Helium carries a heavy, unsaturated vapour at 450 K into a tube whose wall is at 410 K. In this hard-sphere model of laminar flow, heat diffuses to the wall 6.53 times as fast as vapour (the Lewis number, Le). Let $\theta$ and $\omega$ be the fractions of the inlet's excess temperature and excess vapour pressure, both measured from the wall values, that survive at scaled distance $\zeta$. The saturation ratio $S$ is vapour pressure over saturation pressure, and $\rho$ is radius over tube radius. Now halve the inlet's vapour excess, from 0.176 to 0.088 Torr above the wall's 0.074 Torr, and change nothing else.

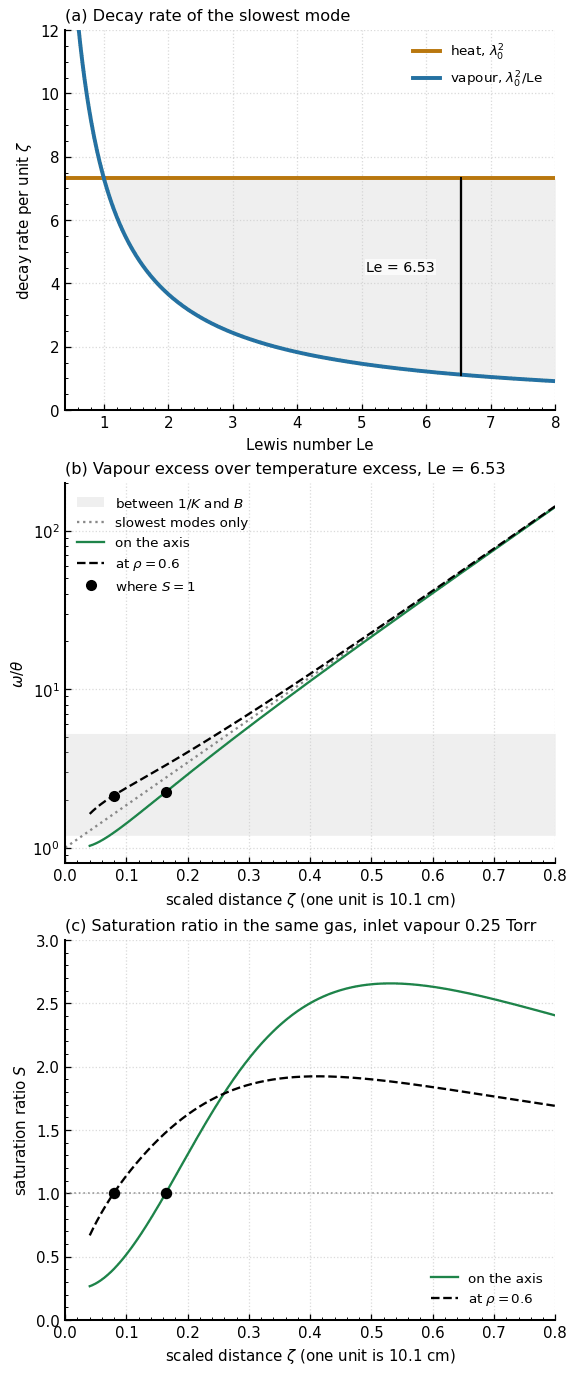

**Prediction for panel (b): the curves stay and the grey band rises.** Both fractions are independent of how much vapour enters, so no curve moves. The band marks where the verdict is open: below it the gas is certainly unsaturated, above it certainly supersaturated. With half the vapour excess, $\omega/\theta$ must be twice as large to give the same vapour pressure at the same temperature. Both edges therefore double, and on the logarithmic axis the band slides up without changing its height.

The curves still climb out of it. Their final slope is the length of the black vertical line in (a), about $7.3-1.1=6.2$ per unit $\zeta$ in $\ln(\omega/\theta)$. On the straight part, a doubling takes

$$\Delta\zeta=\frac{\ln 2}{6.2}\approx0.11,$$

or about 1.1 cm. Each further halving of the excess lifts the band by the same step and costs the same extra distance. This is why even a very dry inlet ends up supersaturated in this model, as long as some excess over the wall value remains: dryness multiplies the hurdle, while distance multiplies the ratio.

**Prediction for panel (c): a later onset on the axis.** The inlet pressure falls from 0.25 to 0.162 Torr, a factor of 0.648. Gas on the axis loses less than 5% of its vapour excess before $\zeta=0.3$, so the early part of the green curve shrinks by nearly that factor. The new onset lies where the present curve reaches $1/0.648=1.54$. Find that height on the green curve and drop to the axis: you should land about 0.6 cm downstream of the present dot.

**Prediction for the tail: half the height above the dotted line.** By the right edge the gas is almost at wall temperature, so $S-1$ is nearly proportional to the remaining vapour excess. Halve the green curve's height above $S=1$ there, and it should end near 1.7. The dashed curve follows the same rule.

These predictions keep the figure's assumptions: no condensation within the gas, no diffusion along the tube, and no thermal diffusion, the extra drift of heavy molecules towards the cold wall.